Late resistance rise of a bump with a pancake void: one change at a time

The question

A Cu trace ends on a SnAg bump. A flat (pancake) void has spread between them, starting from the edge where the trace arrives, and now covers 95 percent of the contact. I want to know how the resistance rise ΔR caused by this void responds when I change one thing: the extent of the void, the thickness of the trace, the resistance of the interface, the width, the length of the contact, the temperature, or the end from which the void has grown. For each change I first reason out the sign and size, and then calculate.

Premises

I take the contact as a rectangle of length L and width W, under a trace of the same width and of thickness d. The coordinate x runs along the trace, which arrives at x = 0 and ends at x = L. My results hold under five premises.

1. The trace is an ohmic sheet of resistivity ρ and sheet resistance Rs = ρ/d, and its potential depends on x alone.
2. The bump is an equipotential, and I put its potential to zero.
3. Everything between trace and solder is lumped into a uniform ohmic interface of specific contact resistance rc (voltage per unit current density), which carries no current along x.
4. The void is insulating, spans the full width, occupies 0 < x < a and leaves the trace above it intact. The coverage is f = a/L, and the surviving strip has the length b = L − a > 0.
5. The current is steady, the temperature is uniform and imposed, and the void stands still while I read the resistance.

With a current I₀ entering at x = 0, I define R(a) = V(0)/I₀ and ΔR = R(a) − R(0). Whenever I change a parameter, I change it in the voided and in the intact joint together.

The resistance with the void

Let I(x) be the current in the trace and V(x) its potential. Over the surviving strip, Ohm's law along the trace and the loss of current through the interface give

dV/dx = −(Rs/W) I,   dI/dx = −(W/rc) V.   (1)

Hence d²I/dx² = I/LT², with the transfer length LT = √(rc/Rs). I abbreviate

u = b/LT,   v = L/LT,   R* = Rs LT/W = √(Rs rc)/W.

No current leaves the trace above the void, so I(a) = I₀, and none passes its end, so I(L) = 0. The solution on the strip is

I(x) = I₀ sinh[(L − x)/LT]/sinh u,
V(x) = I₀ R* cosh[(L − x)/LT]/sinh u.   (2)

Thus V(a) = I₀ R* coth u. The length of trace above the void carries the whole current and adds Rs a/W in series, so that

R(a) = Rs a/W + R* coth u,   R(0) = R* coth v.   (3)

Subtracting, I have the result from which all the predictions follow:

ΔR = Rs a/W + (Rs LT/W)[coth((L − a)/LT) − coth(L/LT)].   (4)

I call the first part the trace term and the second the contact term. As a approaches L, u coth u tends to 1. Since Rs LT² = rc, the contact term then diverges as

rc/[W(L − a)],   (5)

which is rc divided by the surviving area and does not contain Rs. The trace term stays below Rs L/W.

Tools for reasoning

For signs I rewrite (4) as an integral. Differentiation gives

dΔR/da = (Rs/W)(1 + 1/sinh²u) = (Rs/W) coth²u,

and ΔR vanishes at a = 0, so

ΔR = (Rs/W) ∫ coth²(y/LT) dy, from y = b to y = L.   (6)

The rise therefore grows with a, and its slope grows too.

For the response to rc, I look at the integrand Rs coth²t, where t = y/LT = y√(Rs/rc). Its logarithmic derivative with respect to rc is 2t/sinh 2t, which lies between 0 and 1 for every t > 0. The exponent p = ∂ ln ΔR/∂ ln rc is the average of this quantity with the positive weight coth²t, so 0 < p < 1. Multiplying Rs and rc by the same factor leaves LT unchanged and multiplies ΔR by that factor. By Euler's theorem on homogeneous functions, the exponent for Rs is then 1 − p. Raising either Rs or rc raises ΔR, and does so less than in proportion.

To evaluate p, I introduce H(t) = (coth t + t/sinh²t)/2. Its derivative is −(2t/sinh 2t) coth²t, so the average is

p = [H(u) − H(v)]/[v − u + coth u − coth v].   (7)

Integrating the interface dissipation W V²/rc over the strip with (2) gives I₀² R* H(u), and I₀² R* H(v) for the intact joint. So p is also the share of the extra Joule heat that appears in the interface, and 1 − p is the share that appears in the trace.

For sizes I use these shares. If Rs is multiplied by ks and rc by kc, the expansion of ΔR to first order in ks − 1 and kc − 1 gives the factor

ΔR(new)/ΔR(old) ≈ (1 − p) ks + p kc.   (8)

This is my estimating rule: each share is scaled with its own resistance.

For a change in the void length I need bounds on the integrand of (6). They are

1/t² + 2/3 < coth²t < 1/t² + 1.   (9)

The upper bound follows from sinh t > t. For the lower one I differentiate the partial fraction expansion coth t = 1/t + Σ 2t/(t² + n²π²), with n = 1, 2, 3, … The derivative of each term in the sum is smaller than 2/(n²π²), and these numbers add up to 1/3. Hence 1/sinh²t > 1/t² − 1/3, and adding 1 gives the bound.

The base case

I assume ρ = 2 × 10⁻⁸ Ω m at 300 K, d = 2 µm, W = 50 µm, L = 100 µm and rc = 4 Ω µm². These are round parameters of a model joint, and all the resistances below are the model's. They give Rs = 10 mΩ per square, LT = 20 µm and R* = 4 mΩ. At 95 percent coverage the surviving strip is 5 µm long, so u = 0.250 and v = 5.

The intact joint has R(0) = 4.00 mΩ. Equation (4) gives a trace term of 19 mΩ and a contact term of 12.3 mΩ, together ΔR = 31.3 mΩ. The limiting form (5) gives 16 mΩ. It exceeds the contact term because the latter has R(0) subtracted from the resistance of the strip, R* coth u = 16.3 mΩ.

At this coverage the trace term is still the larger part of the rise. The slope is divided the other way: it is 3.33 mΩ per µm of void, and the contact term contributes 15.7 times as much to it as the trace term. Equation (7) gives p = 0.447, so the interface takes a little less than half of the extra heat.

Change 1: the void advances until the strip is halved

The coverage goes to 97.5 percent.

Prediction. By (6) the sign is positive, and the increment is the integral from b/2 to b. Putting the bounds (9) into that integral, I find that the increment lies between rc/(Wb) + Rs b/(3W) and rc/(Wb) + Rs b/(2W), that is, between 16.333 and 16.500 mΩ. Both bounds are smaller than the present ΔR. Halving the strip doubles the divergent form (5), but it should raise ΔR by about one half.

Calculation. Equation (4) gives ΔR = 47.7 mΩ. The increment is 16.335 mΩ, inside the bounds, and the factor is 1.52. During this step the contact term overtakes the trace term. The two are equal where coth u − coth v = v − u, and solving this for u gives a coverage of 96.5 percent.

Change 2: the trace is twice as thick

Prediction. Rs is halved, while rc and the coverage stay as they were. The exponent 1 − p lies between 0 and 1 all along the way, so ΔR falls, by a factor between 1/2 and 1. The limiting form (5) does not respond at all. Rule (8) with ks = 1/2 and kc = 1 gives (1 + p)/2 = 0.723.

Calculation. The transfer length grows to 28.3 µm. The trace term halves to 9.50 mΩ, the contact term becomes 13.3 mΩ, and ΔR = 22.8 mΩ. The factor is 0.729.

The contact term has gone up although the trace conducts better. Equation (3) shows why. The resistance of the short strip falls from 16.3 to 16.2 mΩ, while the intact resistance that I subtract from it falls further, from 4.00 to 2.83 mΩ.

Change 3: the interface is twice as resistive

Prediction. The sign is positive because p > 0. The limiting form (5) taken by itself would suggest a doubling, but the trace term does not contain rc, and p < 1 keeps the factor below 2. Rule (8) with ks = 1 and kc = 2 gives 1 + p = 1.45. I also have a cross-check. Doubling rc is the same as halving Rs and then doubling both, so the factor must be twice that of change 2.

Calculation. The transfer length is again 28.3 µm. The trace term stays at 19 mΩ, the contact term rises to 26.7 mΩ, and ΔR = 45.7 mΩ. The factor is 1.46, twice the 0.729 of change 2.

Change 4: trace and contact are twice as wide

Prediction. The width enters neither LT nor u nor v, and both terms of (4) carry 1/W. The wider joint is two of the old joints in parallel, so the rise must halve, at any coverage.

Calculation. Equation (4) gives ΔR = 15.7 mΩ, a factor of 0.500. The intact resistance halves with it, to 2.00 mΩ.

Change 5: the contact length is changed

Here I have to say what stays fixed, and I begin with fixed coverage.

Prediction. Multiplying L and a by k lengthens the path above the void and also enlarges the surviving strip, so two effects compete. In (4) this change multiplies u and v by k and leaves R* alone. Replacing Rs by k Rs and rc by rc/k does the same. The exponent for the length is therefore (1 − p) − p = 0.106, and rule (8) gives the factor

(1 − p) k + p/k.   (10)

This expression has a minimum at k = √(p/(1 − p)), which corresponds to L = 89.9 µm, near my base case. I therefore expect a large change of length in either direction to raise ΔR. The estimate is 1.33 for k = 2 and 1.17 for k = 1/2. For the shorter contact this is opposite to the sign suggested by the local exponent, because the step passes through the minimum.

Calculation. For k = 2, equation (4) gives ΔR = 42.7 mΩ, a factor of 1.36. For k = 1/2 it gives 37.6 mΩ, a factor of 1.20. The minimum of (4) at fixed coverage lies at L = 91.0 µm. There the exponent 1 − 2p vanishes, so trace and interface take equal shares of the extra heat.

Now I keep the void length fixed instead and add a length b to the far end of the contact, which doubles the strip.

Prediction. Both limits of the integral (6) move up by b. The integrand decreases with y, so ΔR falls. For the size I take the loss of half of the limiting form (5), which is 8 mΩ and gives a factor of 0.745.

Calculation. With L = 105 µm and a = 95 µm, equation (4) gives ΔR = 23.7 mΩ, a factor of 0.755. Lengthening the contact from the base case thus raises ΔR at fixed coverage and lowers it at fixed void length.

Change 6: the joint is warmed from 300 K to 400 K

I assume that rc and all dimensions stay fixed, and that the resistivity of the model trace follows the Bloch–Grüneisen law for phonon scattering with no residual term. For its characteristic temperature I take the Debye temperature of Cu, Θ = 343 K (compiled value, listed by Wikipedia). I write the law as

ρ(T) ∝ T ∫ w³ (z/sinh z)² dw, from w = 0 to w = 1, with z = Θw/(2T).   (11)

Prediction. The ratio z/sinh z grows toward 1 as T rises, so Rs grows somewhat faster than T, and ΔR rises. For an estimate I take Rs proportional to T, which means ks = 1.33. Rule (8) with kc = 1 then gives 1.18. Because 1 − p < 1, the factor for ΔR must be smaller than the factor for the resistivity.

Calculation. The integrals in (11) give ks = 1.38, and the transfer length shrinks to 17.1 µm. Equation (4) gives ΔR = 37.9 mΩ, a factor of 1.21. With the calculated ks, rule (8) gives 1.21, so most of the shortfall of my first estimate came from taking Rs proportional to T. In this model the void reads 21 percent larger in ΔR at the higher temperature without having grown.

Change 7: the same void lies at the far end

I alter premise 4 so that the strip occupies 0 < x < b and the void b < x < L.

Prediction. The current now crosses the interface before it reaches the void, and the trace above the void carries none. The strip obeys (1) with the same end conditions as before, so its resistance is still R* coth u. The trace term drops out and the contact term remains. I expect ΔR = 12.3 mΩ, a factor of 0.394, with the same divergence (5) as the strip closes.

Calculation. To check this independently of (4), I divide the joint into 40 cells of length Δx. Neighbouring cell centres are joined by Rs Δx/W, the entry is joined to the first centre by half of that, and each cell outside the void is joined to the bump by rc/(W Δx). Kirchhoff's equations for this ladder give ΔR = 31.4 mΩ with the void at the entry and 12.4 mΩ with the void at the far end. Both agree with the continuous results to better than 1 percent, and their ratio is 0.394. The coverage therefore does not by itself fix the rise; the position of the void matters as well. Reversing the current with the void held in place changes nothing, since (1) is linear.

The same changes read as a fractional rise

If I divide by the intact resistance, I get

F = ΔR/R(0) = [f v + coth((1 − f)v) − coth v] tanh v,   (12)

for a void at the entry. This depends on the coverage and on v alone, and it equals 7.83 in the base case. Change 4 leaves it untouched. Changes 2 and 3 both take v to 3.54, so they must give the same F, although one lowers ΔR and the other raises it.

Prediction. For the sign I use u ≪ 1 ≪ v to replace coth u by 1/u, and coth v and tanh v by 1:

F ≈ f v + 1/[(1 − f)v] − 1.

This has its minimum at vₘ = 1/√(f(1 − f)) = 4.59 and takes equal values at v and at vₘ²/v. From the base case, F should therefore rise if v increases, and also if v drops below 4.21. Changes 2 and 3 meet the second condition, and the estimate for them is a factor of 1.03. Warming takes v up to 5.86 and meets the first.

Calculation. Equation (12) has its minimum at v = 4.54. Changes 2 and 3 give F = 8.06, a factor of 1.03, and warming gives F = 8.08. So the thicker trace lowers the rise in ohms by 27 percent and at the same time increases the fractional rise by 2.9 percent.

The answer

Each line gives the predicted and the calculated factor on the base value ΔR = 31.3 mΩ, followed by the new fractional rise, to be compared with F = 7.83.

Strip halved by void growth: predicted 1.521 to 1.527; calculated 1.521; F = 11.9.
Trace thickness doubled: predicted 0.723; calculated 0.729; F = 8.06.
Interface resistance doubled: predicted 1.45; calculated 1.46; F = 8.06.
Width doubled: predicted 1/2; calculated 0.500; F = 7.83.
Length doubled at fixed coverage: predicted 1.33; calculated 1.36; F = 10.7.
Length halved at fixed coverage: predicted 1.17; calculated 1.20; F = 9.28.
Strip doubled at fixed void length: predicted 0.745; calculated 0.755; F = 5.91.
Warmed to 400 K: predicted 1.18; calculated 1.21; F = 8.08.
Void at the far end: predicted 0.394; calculated with the ladder 0.394; F = 3.08 from the contact term.

Changes 1 to 5 each double or halve one quantity, and in the plot I extend them with (4) to a continuous factor k, showing ΔR relative to its base value of 31.3 mΩ. The other parameters keep their base values, and the coverage stays at 95 percent except on the curve for the strip length b. The rise falls as the strip gets longer, the trace thicker or the joint wider, and it grows with rc less than in proportion; only the curve for the contact length has a minimum, at k = 0.91, so that both doubling and halving L raise ΔR.

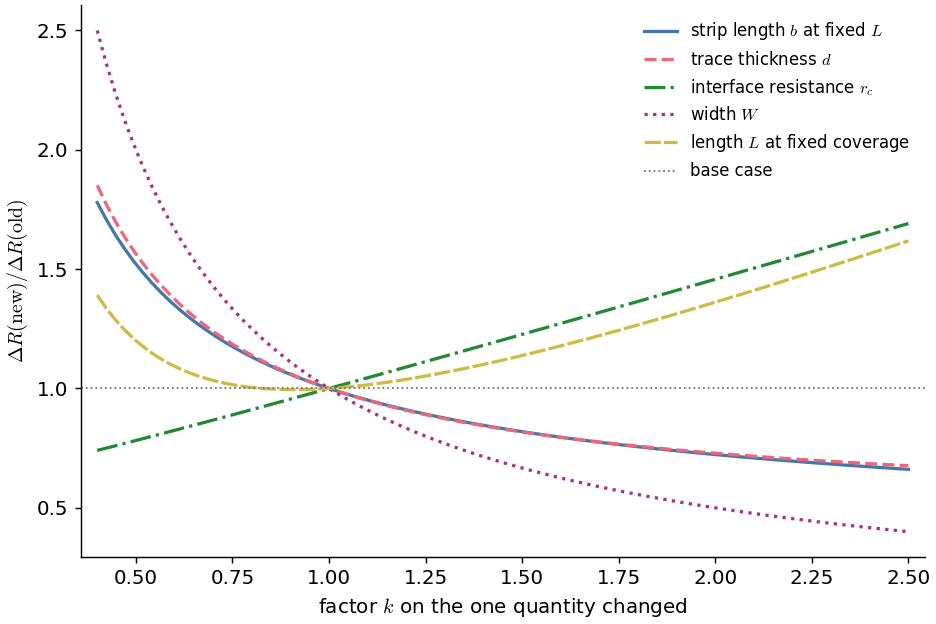

At 95 percent coverage the model joint responds to the trace and to the interface with comparable exponents, 0.553 and 0.447. As the strip closes, both H(u) and coth u approach 1/u, so (7) takes p to 1. In that limit the exponent for the trace goes to zero, and the rise is set by rc and the surviving area W(L − a).